# Threshold and limit-cycle power of a spin-torque auto-oscillator

A direct current through a magnetic tunnel junction can cancel the damping of its free layer. Let the positive damping rate be $G(1+Qp)$ and the current-driven negative damping rate be $sI(1-p)$, where $p$ is the normalised oscillation power. This tutorial derives

$$
I_{\rm th}=\frac{G}{s},\qquad p_0=\frac{z-1}{z+Q}\quad (z>1),\qquad z=\frac{I}{I_{\rm th}} .
$$

The first part obtains $G$ and $s$ from the motion of the magnetisation. The second part solves for the power.

## 1. Premises and conventions

The system is a model CoFeB/MgO/CoFeB nanopillar with an in-plane free layer.

**Magnetisation**

1. The free layer is a single macrospin with unit vector $\mathbf m$, saturation magnetisation $M$ and volume $V$.
2. The film normal is $\hat{\mathbf z}$. The total static in-plane field is $H>0$ along $\hat{\mathbf x}$. The demagnetising field is $-Mm_z\hat{\mathbf z}$, and there is no further anisotropy.
3. The reference layer is fixed along $\hat{\mathbf x}$. The current acts through a damping-like torque alone, proportional to the constant direct current $I$. Positive $I$ means the polarity that drives $\mathbf m$ away from $+\hat{\mathbf x}$.
4. Temperature noise is left out.

With $\gamma>0$ and Gilbert damping $\alpha>0$, the equation of motion is

$$
\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff}
+\alpha\,\mathbf m\times\dot{\mathbf m}
+a\,\mathbf m\times(\mathbf m\times\hat{\mathbf x}),
\qquad
\mathbf H_{\rm eff}=H\hat{\mathbf x}-Mm_z\hat{\mathbf z}.
$$

The current brings $I/e$ electrons per second, each with spin angular momentum $\hbar/2$. The efficiency $\eta$ is defined as the factor that turns this flow into the torque coefficient. The free layer has angular momentum $MV/\gamma$, so

$$
a=\kappa I,\qquad \kappa=\frac{\gamma\hbar\eta}{2eMV}.
$$

**Oscillation amplitude**

5. At fixed current the motion is described by one complex amplitude $c$, with power $p=|c|^2$ and

$$
\dot c=-i\omega(p)\,c-\Gamma_+(p)\,c+\Gamma_-(p)\,c,
$$

$$
\Gamma_+(p)=G(1+Qp),\qquad \Gamma_-(p)=sI(1-p).
$$

6. The scale of $c$ is chosen so that the drive vanishes at $p=1$. The physical range is $0\le p\le1$, and $\omega(p)>0$ on it.
7. The positive damping stays positive over this range. Since $1+Qp$ is linear in $p$ and equals 1 at $p=0$, this means $G>0$ and $Q>-1$.

All damping rates here are *amplitude* rates. Power rates are twice as large, because power is the squared amplitude.

## 2. Small motion fixes $G$ and $s$

Write $\mathbf m=(1,u,v)$ with small $u$ and $v$. The change of $m_x$ is of second order, since $m_x=\sqrt{1-u^2-v^2}$. To first order the three vector products have these $(y,z)$ components:

| Product | $y$ | $z$ |
|---|---|---|
| $\mathbf m\times\mathbf H_{\rm eff}$ | $(H+M)v$ | $-Hu$ |
| $\mathbf m\times\dot{\mathbf m}$ | $-\dot v$ | $\dot u$ |
| $\mathbf m\times(\mathbf m\times\hat{\mathbf x})$ | $u$ | $v$ |

The last row shows that a positive $a$ amplifies both transverse components. Define $\omega_H=\gamma\mu_0H$ and $\omega_M=\gamma\mu_0M$. The equation of motion becomes

$$
\begin{pmatrix}1&\alpha\\-\alpha&1\end{pmatrix}
\begin{pmatrix}\dot u\\\dot v\end{pmatrix}
=
\begin{pmatrix}a&-(\omega_H+\omega_M)\\\omega_H&a\end{pmatrix}
\begin{pmatrix}u\\v\end{pmatrix}.
$$

The left matrix has determinant $1+\alpha^2$. Multiplying by its inverse gives $(\dot u,\dot v)^T=A\,(u,v)^T$ with

$$
A=\frac{1}{1+\alpha^2}
\begin{pmatrix}
a-\alpha\omega_H & -(\omega_H+\omega_M)-\alpha a\\
\omega_H+\alpha a & a-\alpha(\omega_H+\omega_M)
\end{pmatrix}.
$$

Let

$$
S=\omega_H+\frac{\omega_M}{2}.
$$

For a real $2\times2$ matrix with complex eigenvalues, the real part of each eigenvalue is half the trace:

$$
\frac{\operatorname{tr}A}{2}=\frac{a-\alpha S}{1+\alpha^2}.
$$

The squared imaginary part is $\Omega^2=\det A-(\operatorname{tr}A/2)^2$. With $\det A=(a^2+\omega_H(\omega_H+\omega_M))/(1+\alpha^2)$ and $\omega_H(\omega_H+\omega_M)=S^2-\omega_M^2/4$, it is

$$
\Omega^2=\frac{(S+\alpha a)^2-(1+\alpha^2)\,\omega_M^2/4}{(1+\alpha^2)^2}.
$$

The numerator grows with $a$ for $a\ge0$. The motion is therefore oscillatory at every non-negative current if

$$
S^2>(1+\alpha^2)\frac{\omega_M^2}{4},
$$

which is taken as a premise from here on.

To connect this with $c$, take the row vector $\boldsymbol\ell$ that satisfies $\boldsymbol\ell A=\lambda\boldsymbol\ell$, where $\lambda=\operatorname{tr}A/2-i\Omega$. Then $c=\boldsymbol\ell\,(u,v)^T$ obeys $\dot c=\lambda c$. At small power, premise 5 reads $\dot c=[-i\omega(0)-G+sI]\,c$. Comparing real parts, and using $a=\kappa I$, gives

$$
G=\frac{\alpha S}{1+\alpha^2},\qquad s=\frac{\kappa}{1+\alpha^2}.
$$

Comparing imaginary parts gives $\omega(0)=\Omega$. The linear equation contains no dependence on power, so it leaves $Q$ undetermined. In what follows $Q$ is a separate model parameter.

## 3. From the amplitude to the power

Differentiate $p=c^*c$:

$$
\dot p=c^*\dot c+c\,\dot c^*.
$$

The two frequency terms are $-i\omega p$ and $+i\omega p$, and they cancel. Each damping term appears twice:

$$
\dot p=-2\left[\Gamma_+(p)-\Gamma_-(p)\right]p .
$$

Insert the two damping laws:

$$
\dot p=2p\left[sI(1-p)-G(1+Qp)\right].
$$

Now define $I_{\rm th}=G/s$ and $z=I/I_{\rm th}$, so that $sI=Gz$. Collecting powers of $p$ in the bracket gives

$$
\dot p=2Gp\,f(p),\qquad f(p)=(z-1)-(z+Q)p .
$$

All that follows about the power comes from this one equation.

## 4. Why $G/s$ is the threshold

The sign of $f$ decides whether the power grows. At the two ends of the physical range,

$$
f(0)=z-1,\qquad f(1)=-(1+Q)<0 .
$$

**Below threshold, $z<1$.** Both end values are negative. Since $f$ is a straight line, it is negative everywhere between them. Every initial power decays to zero.

**At threshold, $z=1$.** Here $f(p)=-(1+Q)p$, which is negative for $p>0$. The power again decays to zero.

**Above threshold, $z>1$.** Now $f(0)>0$, so any small nonzero power grows. Because $f(1)<0$, the growth stops before $p=1$.

Oscillation therefore starts when $I$ exceeds

$$
I_{\rm th}=\frac{G}{s}=\frac{\alpha S}{\kappa}
=\frac{2e}{\hbar}\,\frac{\alpha MV}{\eta}\,\mu_0\!\left(H+\frac M2\right).
$$

The factor $1+\alpha^2$ and the gyromagnetic ratio have both cancelled. At fixed $\alpha$, $\eta$, $M$ and $H$, the threshold current is proportional to the free-layer volume. The parameter $Q$ does not enter, because it multiplies a power that is zero at threshold.

## 5. The stationary power

A stationary nonzero power requires $f(p_0)=0$:

$$
(z-1)-(z+Q)p_0=0 .
$$

For $z>1$ and $Q>-1$ the sum $z+Q$ is positive, so the division is allowed:

$$
\boxed{\,p_0=\frac{z-1}{z+Q}\,}
$$

The numerator is positive, and

$$
1-p_0=\frac{1+Q}{z+Q}>0,
$$

so $0<p_0<1$, as premise 6 requires. Substitution back into the damping laws confirms the balance:

$$
\Gamma_+(p_0)=\Gamma_-(p_0)=G\,\frac{z(1+Q)}{z+Q}.
$$

The amplitude equation then reduces to $\dot c=-i\omega(p_0)c$, with the solution

$$
c(t)=\sqrt{p_0}\;e^{-i\omega(p_0)t+i\phi_0}.
$$

The constant phase $\phi_0$ is set by the initial condition. In the complex plane this is a circle of radius $\sqrt{p_0}$, traversed at angular frequency $\omega(p_0)$.

## 6. Stability and start-up

A closed orbit is a limit cycle if neighbouring trajectories approach it. To show this for all initial powers $0<p_i\le1$, substitute $w=1/p$. Since $\dot w=-\dot p/p^2$, the power equation becomes linear:

$$
\dot w=-2G(z-1)\,w+2G(z+Q).
$$

Its stationary value is $w=(z+Q)/(z-1)=1/p_0$. Deviations from it decay exponentially for $z>1$. Returning to $p$,

$$
p(t)=\frac{p_0}{1+\left(\dfrac{p_0}{p_i}-1\right)e^{-t/\tau}},
\qquad
\tau=\frac{1}{2G(z-1)} .
$$

As $t\to\infty$, $p\to p_0$. The circle is thus a stable limit cycle. The time $\tau$ is also the relaxation time of a small power deviation, because

$$
\left.\frac{d\dot p}{dp}\right|_{p_0}=-2G(z-1)=-\frac1\tau .
$$

This time diverges as the current approaches the threshold from above.

For an initial power $p_i<p_0/2$, the time to reach half the final power follows by setting $p=p_0/2$. The exponential term in the denominator must then equal 1, so

$$
t_{1/2}=\tau\ln\!\left(\frac{p_0}{p_i}-1\right).
$$

## 7. What the result says about bias current

**Slope of the power curve.** Differentiation gives

$$
\frac{dp_0}{dz}=\frac{1+Q}{(z+Q)^2},
$$

which equals $1/(1+Q)$ at threshold. A larger $Q$ makes the initial rise flatter. At high current $p_0$ tends to 1, where the drive vanishes.

The plot below shows the stable stationary power against $z$ for $Q=0$, 2 and 5, with zero power up to the threshold. All three curves leave zero at $z=1$, whatever the value of $Q$. Above it, a larger $Q$ gives a lower power at the same $z$.

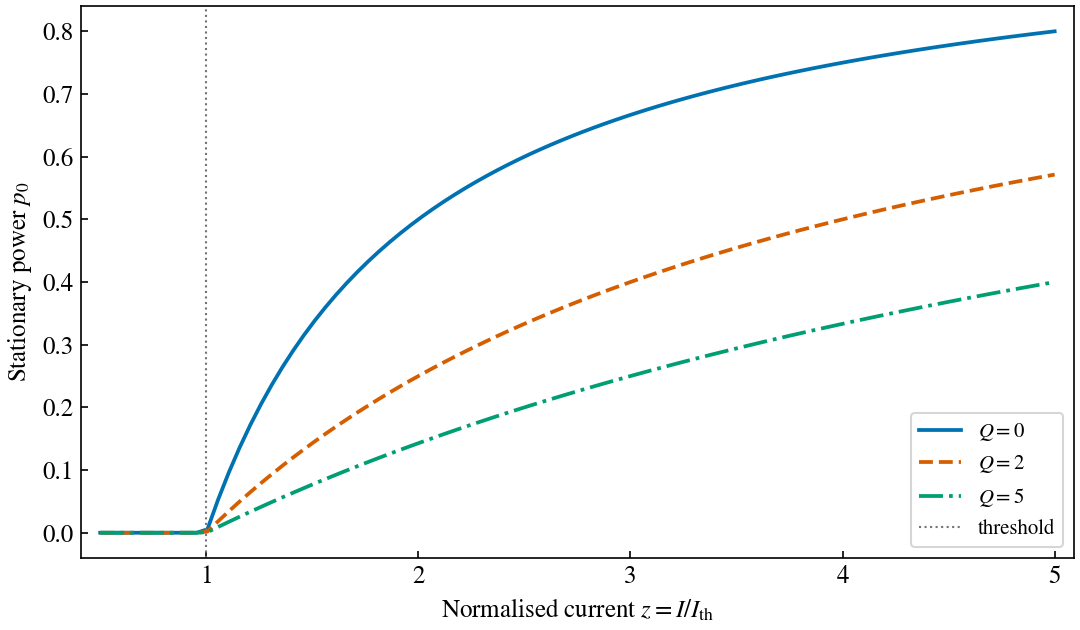

**Current for a target power.** Solving $f(p_*)=0$ for $z$ instead of $p$ gives, for $0<p_*<1$,

$$
I_*=I_{\rm th}\,\frac{1+Qp_*}{1-p_*}.
$$

**Extraction of $Q$.** The reciprocal of the stationary power is

$$
\frac1{p_0}=1+\frac{1+Q}{z-1}.
$$

A plot of $1/p_0$ against $1/(z-1)$ is a straight line with intercept 1 and slope $1+Q$. This requires the power on the normalised scale of premise 6.

## 8. Numerical illustration

Consider a circular model nanopillar of the CoFeB/MgO/CoFeB type. The given conditions are a diameter of 80 nm, a free-layer thickness of 2 nm, a static in-plane field $\mu_0H$ of 50 mT and a direct current of 0.9 mA. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Saturation magnetisation $M$ | 1200 kA/m |
| Gilbert damping $\alpha$ | 0.01 |
| Torque efficiency $\eta$ | 0.5 |
| g-factor, with $\gamma=g\mu_B/\hbar$ | 2 |
| Nonlinear damping $Q$ | 2 |
| Initial power $p_i$ | 0.001 |

The results therefore belong to this model.

**Step 1: rates.** The field and magnetisation give $\omega_H$ = 8.79 ns⁻¹ and $\omega_M$ = 265 ns⁻¹, hence $S$ = 141 ns⁻¹. These values satisfy the condition for oscillatory motion in section 2. The damping rate is $G$ = 1.41 ns⁻¹, and the drive coefficient is $s$ = 2.40 mA⁻¹ ns⁻¹.

**Step 2: threshold.** The ratio of the two is

$I_{\rm th}=G/s$ = 0.589 mA.

Divided by the pillar area, this is a current density of 1.17 × 10⁷ A/cm². The small-amplitude frequency at threshold, $\Omega/2\pi$, is 7.82 GHz.

**Step 3: limit cycle.** The applied current corresponds to $z$ = 1.53, which lies above threshold. The stationary power is

$p_0=(z-1)/(z+Q)$ = 0.149.

At this power the positive damping rate is 1.84 ns⁻¹ and the negative damping rate is 1.84 ns⁻¹, so gain and loss balance.

**Step 4: start-up.** The relaxation time is $\tau$ = 0.671 ns. From the assumed initial power, half the final power is reached after 3.36 ns.

**Step 5: bias for a chosen power.** A target of $p_*$ = 0.3 requires a current of 1.35 mA in the same model pillar.